\section*{Modes of a beam and the thermal power of one mode}

\subsection*{1. Conventions and premises}

\begin{itemize}
\item $\nu$ is the frequency, $\omega=2\pi\nu$, and $\lambda_0=c/\nu$ is the vacuum wavelength. The medium is isotropic, non-magnetic and lossless, with real index $n(\nu)$. The wave number is $k=2\pi n/\lambda_0$.
\item A \emph{spatial mode} is one transverse pattern at a given frequency. Each spatial mode has two polarisations, which are counted separately.
\item $f$ is the mean photon number per mode and polarisation. Zero-point energy is not counted.
\item The etendue of a beam includes the index:
\begin{equation}
G=\iint n^2\cos\theta\,d\Omega\,dA ,
\label{eq:G}
\end{equation}
where $\theta$ is the angle between the ray and the normal of $dA$.
\item The spectral radiance $L_\nu$ is power per area, per $\cos\theta\,d\Omega$ and per frequency interval $d\nu$. Its solid angle is the one inside the medium.
\end{itemize}

\subsection*{2. Counting spatial modes}

Take a rectangular patch of area $A=L_xL_y$, many wavelengths wide, with periodic boundary conditions. The transverse wave numbers are
\begin{equation}
k_x=\frac{2\pi p}{L_x},\qquad k_y=\frac{2\pi q}{L_y},\qquad p,q\ \text{integer}.
\end{equation}
Each pair $(p,q)$ occupies the area $(2\pi)^2/A$ in the $(k_x,k_y)$ plane. For a region that contains many pairs, the sum over pairs becomes an integral:
\begin{equation}
dN=\frac{A}{(2\pi)^2}\,dk_x\,dk_y .
\label{eq:dN}
\end{equation}
At fixed frequency, a wave travelling in the direction $(\theta,\varphi)$ has
\begin{equation}
k_x=k\sin\theta\cos\varphi,\qquad k_y=k\sin\theta\sin\varphi .
\end{equation}
The Jacobian determinant is
\begin{equation}
\frac{\partial(k_x,k_y)}{\partial(\theta,\varphi)}
=k^2\sin\theta\cos\theta\,(\cos^2\varphi+\sin^2\varphi)
=k^2\sin\theta\cos\theta .
\end{equation}
With $d\Omega=\sin\theta\,d\theta\,d\varphi$ this gives $dk_x\,dk_y=k^2\cos\theta\,d\Omega$. Insert it in \eqref{eq:dN} and use $k/2\pi=n/\lambda_0$:
\begin{equation}
dN=\frac{n^2A\cos\theta\,d\Omega}{\lambda_0^2}.
\end{equation}
Summing over patches and directions gives, per polarisation,
\begin{equation}
\boxed{N=\frac{G}{\lambda_0^2}}
\label{eq:N}
\end{equation}

\paragraph{Cone.} A uniform cone of half-angle $\alpha$ about the normal has
\begin{equation}
G=n^2A\int_0^{\alpha}2\pi\sin\theta\cos\theta\,d\theta=\pi n^2A\sin^2\alpha .
\label{eq:cone}
\end{equation}
The full hemisphere has $G=\pi n^2A$.

\paragraph{Refraction.} A plane interface conserves $k_x$ and $k_y$; this is Snell's law. By \eqref{eq:dN} it then conserves $dN$, and so
\begin{equation}
n_1^2\cos\theta_1\,d\Omega_1=n_2^2\cos\theta_2\,d\Omega_2
\end{equation}
for refracted rays. The factor $n^2$ in \eqref{eq:G} is what makes $G$ the conserved quantity.

\subsection*{3. Power carried by one mode}

Fix the transverse pattern and the polarisation. Let $\beta$ be the wave number along the axis $z$. For a plane wave $\beta=k_z$; for a guided mode $\beta$ is its propagation constant.

In a periodic length $L_z$ the values of $\beta$ are spaced by $2\pi/L_z$. Each such state holds the energy $h\nu f$, spread over $L_z$. In a lossless structure this energy moves along $z$ at the group velocity $v_g=\partial\omega/\partial\beta$, taken at fixed transverse pattern label. One state therefore carries the power $h\nu f\,v_g/L_z$.

Sum over the forward states and replace the sum by an integral for large $L_z$:
\begin{equation}
P=\int\frac{L_z\,d\beta}{2\pi}\,\frac{h\nu f}{L_z}\,\frac{\partial\omega}{\partial\beta}
=\int h\nu f\,\frac{d\omega}{2\pi}
=\int h\nu f\,d\nu .
\end{equation}
The group velocity cancels against the density of states. Per spatial mode and polarisation,
\begin{equation}
\frac{dP}{d\nu}=h\nu f .
\label{eq:mode}
\end{equation}
Neither the index nor the dispersion enters, so the law holds for a free-space mode and for a fibre mode alike.

\subsection*{4. Spectral radiance}

Let both polarisations have occupation $f$. The element $A\cos\theta\,d\Omega$ contains $2\,dN$ modes, each carrying \eqref{eq:mode}:
\begin{equation}
d\Phi_\nu=2\,\frac{n^2\nu^2}{c^2}\,A\cos\theta\,d\Omega\;h\nu f .
\end{equation}
Division by $A\cos\theta\,d\Omega$ gives the unpolarised spectral radiance
\begin{equation}
\boxed{L_\nu=\frac{2h\nu^3n^2}{c^2}\,f}
\label{eq:L}
\end{equation}
Lossless refraction leaves $f$ unchanged, so it leaves $L_\nu/n^2$ unchanged.

\paragraph{Check of the prefactor.} In thermal equilibrium at temperature $T$ the Bose--Einstein law gives
\begin{equation}
f=\frac{1}{e^{h\nu/kT}-1},
\label{eq:BE}
\end{equation}
where $k$ next to $T$ denotes Boltzmann's constant. For $n=1$ the power per area into a hemisphere is $\pi\int L_\nu\,d\nu$. With $x=h\nu/kT$,
\begin{equation}
\pi\int_0^\infty L_\nu\,d\nu
=\frac{2\pi(kT)^4}{h^3c^2}\int_0^\infty\frac{x^3\,dx}{e^x-1}
=\frac{2\pi^5(kT)^4}{15\,h^3c^2}=\sigma T^4 ,
\end{equation}
which is the Stefan--Boltzmann law. The integral is $\sum_{m\ge1}6/m^4=\pi^4/15$.

\subsection*{5. Brightness of a laser beam}

Take a paraxial beam with $n=1$, so that $\lambda=\lambda_0$. Its principal axes are $x$ and $y$, and both waists lie in one plane.

Let $\sigma_x$ be the standard deviation of the irradiance along $x$ at the waist, and $\sigma_{k_x}$ that of the transverse wave number. Define the waist radius, the divergence half-angle and the beam quality factor by
\begin{equation}
w_x=2\sigma_x,\qquad
\theta_x=\frac{2\sigma_{k_x}}{k}=\frac{\lambda\sigma_{k_x}}{\pi},\qquad
M_x^2=\frac{\pi w_x\theta_x}{\lambda},
\label{eq:M2}
\end{equation}
and likewise for $y$. Substitution gives $M_x^2=2\sigma_x\sigma_{k_x}$. The Fourier uncertainty relation $\sigma_x\sigma_{k_x}\ge\tfrac12$ then gives $M_x^2\ge1$.

\paragraph{Gaussian beam.} The field $e^{-x^2/w^2}$ has irradiance proportional to $e^{-2x^2/w^2}$, so $\sigma_x=w/2$. Its Fourier transform is
\begin{equation}
\int_{-\infty}^{\infty}e^{-x^2/w^2}e^{-ik_xx}\,dx=\sqrt{\pi}\,w\,e^{-k_x^2w^2/4}.
\end{equation}
The squared modulus is proportional to $e^{-k_x^2w^2/2}$, so $\sigma_{k_x}=1/w$. Hence $M_x^2=2\cdot\frac{w}{2}\cdot\frac1w=1$.

\paragraph{Brightness.} Convention: the brightness $B$ is the power $P$ divided by the area $\pi w_xw_y$ of the waist ellipse and by the solid angle $\pi\theta_x\theta_y$ of the divergence ellipse. With \eqref{eq:M2},
\begin{equation}
\boxed{B=\frac{P}{(\pi w_x\theta_x)(\pi w_y\theta_y)}=\frac{P}{M_x^2M_y^2\lambda^2}}
\label{eq:B}
\end{equation}
In this convention a Gaussian beam has the etendue $\lambda^2$, which is one mode in the sense of \eqref{eq:N}.

\paragraph{$M^2$ is not a count of occupied modes.} A Hermite--Gaussian field of order $m$ along $x$ is a harmonic-oscillator eigenfunction in $u=\sqrt2\,x/w$. With $\kappa$ the wave number conjugate to $u$, $\langle u^2\rangle=\langle\kappa^2\rangle=m+\tfrac12$. Since $\sigma_x\sigma_{k_x}=\sigma_u\sigma_\kappa$, it follows that $M_x^2=2m+1$, although a single mode is occupied. The product $M_x^2M_y^2$ measures the second-moment etendue in units of $\lambda^2$.

\paragraph{Link to occupation.} Let a Gaussian beam in one polarisation spread its power evenly over a band $\Delta\nu\ll\nu$. Then \eqref{eq:mode} gives $P=h\nu f\,\Delta\nu$, and
\begin{equation}
\frac{B}{\Delta\nu}=\frac{h\nu f}{\lambda^2}=\frac{h\nu^3f}{c^2}.
\end{equation}
This is half of \eqref{eq:L} at $n=1$, as it must be for one polarisation out of two.

\subsection*{6. Thermal power of one mode}

Premise: one spatial mode, one polarisation and one direction of travel, with the thermal occupation \eqref{eq:BE} at every frequency from zero to infinity. From \eqref{eq:mode}, with $x=h\nu/kT$,
\begin{equation}
P_1=\int_0^\infty\frac{h\nu\,d\nu}{e^{h\nu/kT}-1}
=\frac{(kT)^2}{h}\int_0^\infty\frac{x\,dx}{e^x-1}.
\end{equation}
For $x>0$ expand $1/(e^x-1)=\sum_{m\ge1}e^{-mx}$. All terms are positive, so sum and integral may be exchanged:
\begin{equation}
\int_0^\infty\frac{x\,dx}{e^x-1}
=\sum_{m=1}^\infty\int_0^\infty x\,e^{-mx}\,dx
=\sum_{m=1}^\infty\frac1{m^2}=\frac{\pi^2}{6}.
\end{equation}
Therefore
\begin{equation}
\boxed{P_1=\frac{\pi^2(kT)^2}{6h}}
\label{eq:P1}
\end{equation}
The power grows as $T^2$, whereas the power from a fixed area grows as $T^4$. The two missing powers of $T$ come from the factor $\nu^2$ in the mode count of a fixed etendue.

\paragraph{Finite band.} A waveguide that is single-mode in a limited band needs the partial integral. The same expansion gives
\begin{equation}
D(x)=\int_x^\infty\frac{t\,dt}{e^t-1}
=\sum_{m=1}^\infty\left(\frac{x}{m}+\frac1{m^2}\right)e^{-mx}.
\end{equation}
Use $\sum_m e^{-mx}/m=-\ln(1-e^{-x})$ and the dilogarithm $\mathrm{Li}_2(z)=\sum_m z^m/m^2$:
\begin{equation}
D(x)=-x\ln\!\left(1-e^{-x}\right)+\mathrm{Li}_2\!\left(e^{-x}\right),
\qquad D(0)=\frac{\pi^2}{6},
\label{eq:D}
\end{equation}
where $D(0)$ is the limit $x\to0$. Between the vacuum wavelengths $\lambda_a<\lambda_b$ one mode and polarisation carries
\begin{equation}
P_{ab}=\frac{(kT)^2}{h}\left[D(x_b)-D(x_a)\right],\qquad
x_{a,b}=\frac{hc}{\lambda_{a,b}\,kT}.
\label{eq:band}
\end{equation}
The longer wavelength has the smaller $x$ and hence the larger $D$, so $P_{ab}>0$.

\subsection*{7. What a single-mode fibre collects}

The count \eqref{eq:N} was derived for many modes. For one fibre mode, find its occupation directly.

Premises:
\begin{itemize}
\item The facet does not reflect, and the path from lamp to fibre is lossless.
\item The fibre mode, traced backwards, falls entirely on the glowing surface.
\item The surface is grey: its emissivity $\varepsilon$ is the same for all frequencies, directions and polarisations. It emits into mutually uncorrelated modes of occupation $\varepsilon f$, with $f$ from \eqref{eq:BE}.
\item The surroundings are dark, so no reflected light is added.
\end{itemize}

Let $a_j$ be the photon annihilation operators of the modes leaving the surface, at one frequency. The fibre mode is a linear superposition of them:
\begin{equation}
b=\sum_ju_ja_j,\qquad \sum_j|u_j|^2=1 .
\end{equation}
The normalisation follows from $[b,b^\dagger]=1$. With $\langle a_i^\dagger a_j\rangle=\varepsilon f\,\delta_{ij}$,
\begin{equation}
\langle b^\dagger b\rangle=\sum_{i,j}u_i^*u_j\langle a_i^\dagger a_j\rangle
=\varepsilon f\sum_j|u_j|^2=\varepsilon f .
\end{equation}
The coefficients $u_j$ drop out. Under these premises the core size, the numerical aperture and the distance to the lamp do not affect the collected power. With both polarisations guided,
\begin{equation}
P_{\mathrm{fibre}}=2\varepsilon P_{ab}.
\label{eq:fibre}
\end{equation}

\subsection*{8. Illustration: silica fibre facing a tungsten lamp}

The lamp is at 3000 K. The model takes an assumed grey emissivity of 0.4 for the tungsten surface. The model fibre is assumed to guide one spatial mode, in two polarisations, from 1300 nm to 1600 nm, and light outside this band is filtered out.

\paragraph{Ideal mode.} The thermal energy $kT$ is 0.259 eV, and $(kT)^2/h$ is 2.59 $\mu$W. By \eqref{eq:P1}, a mode that is thermally filled at all frequencies carries 4.26 $\mu$W per polarisation.

\paragraph{Band of the fibre.} The limits are $x_a=$ 3.69 and $x_b=$ 3.00. From \eqref{eq:D}, $D(x_a)=$ 0.1185 and $D(x_b)=$ 0.2040. Equation \eqref{eq:band} gives $P_{ab}=$ 221 nW per polarisation for a black source, which is 5.20 percent of $P_1$.

\paragraph{Collected power.} With the emissivity and both polarisations, \eqref{eq:fibre} gives
\begin{equation}
P_{\mathrm{fibre}}=177\ \mathrm{nW}.
\end{equation}

The lamp temperature $T$ is varied in the figure, with the emissivity held at 0.4 and the band at 1300 nm to 1600 nm; the collected power $P_{\mathrm{fibre}}$ is plotted beside $2\varepsilon P_1$, the power of the same mode without band limits. The power in the band rises much more steeply than the $T^2$ law of the unlimited mode, so the gap between the curves narrows as the lamp gets hotter.

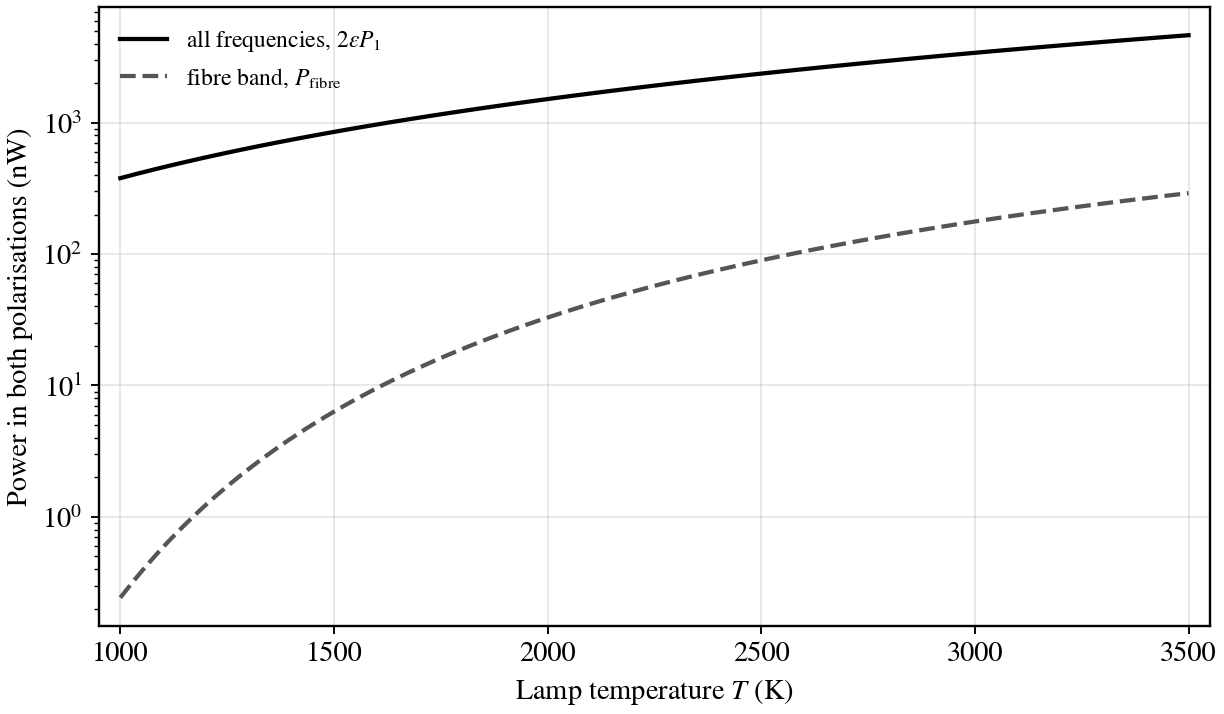

\paragraph{Share of the lamp.} Let the glowing surface be flat, with an assumed area of 10 mm$^2$. At 1550 nm its hemisphere holds $\pi A/\lambda_0^2$, or 13.1 million, spatial modes per polarisation, by \eqref{eq:N} and \eqref{eq:cone}. Each has the occupation $\varepsilon f=$ 0.0190. The fibre receives the content of one of these spatial modes, so a larger glowing surface at the same temperature adds modes but no power in the fibre.